At the same gate voltage, a transistor with a 1000 nm channel conducts better than a very long one, even after the resistances are scaled to equal length. Two explanations are proposed:

- **End effect:** source and drain balance part of the depletion charge near the channel ends, so the local threshold is reduced only there.
- **Oxide charge:** extra positive charge, spread evenly in the oxide, lowers the threshold by the same amount everywhere. Its density is unknown.

The figure shows a charge-sharing model of the end effect. Channel elements are added as series resistances, with constant mobility and small drain bias. $V$ is the gate voltage above the long-channel threshold; $V_{eff}$ is the overdrive at which a uniform channel of equal length would have the same resistance.

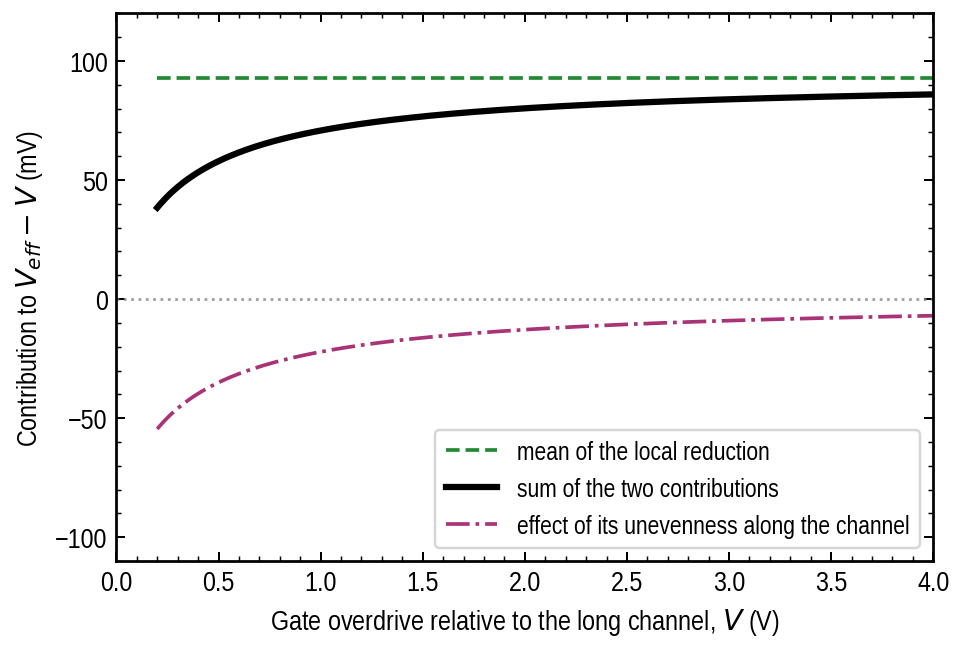

You can determine $V_{eff}-V$ to within ±3 mV at any overdrive drawn, with contact resistance already subtracted. Which plan is certain to tell the two explanations apart?

**A.** Measure at $V=2.0$ V and $4.0$ V, where the channel conducts strongly.

**B.** Measure at $V=4.0$ V only, repeating until the error is negligible.

**C.** Measure at $V=0.5$ V and $1.5$ V.

**D.** Measure at $V=1.0$ V with drain biases of 10 mV and 20 mV.

**Answer: C**

An even threshold reduction adds the same voltage to the overdrive at every $V$, so oxide charge predicts a horizontal line for $V_{eff}-V$. The end effect predicts the black curve, which climbs by about 19 mV between 0.5 V and 1.5 V. Two errors of 3 mV can shift a measured difference by at most 6 mV. Oxide charge can therefore show a rise of at most 6 mV, and the end effect must show at least about 13 mV. The two ranges do not overlap.

The climb comes entirely from the magenta curve, since the green line is flat. In this model about 71% of the channel, its middle, has no threshold reduction at all. Current must pass through that stretch in series with the better-conducting ends. At low overdrive the ends are far more conductive than the middle, but they cannot make up for its resistance. At high overdrive the local differences are small compared with $V$, and the resistance responds almost to the mean reduction.

**Why the others fail**

- **A:** The overdrive interval is twice as wide as in C, but the black curve has flattened and rises by only about 6 mV. A measured rise of, say, 3 mV would fit both explanations.
- **B:** One point fixes a height, not a slope. A suitable density of oxide charge reproduces the black curve's value at 4.0 V exactly, however precise the measurement.
- **D:** At small drain bias, current is proportional to bias in both explanations. Doubling the bias doubles the current and leaves the resistance, and hence $V_{eff}$, unchanged.

A clear rise in plan C would rule out an even reduction as the sole cause. It would not establish this particular charge-sharing profile, because other uneven reductions also produce a rising curve.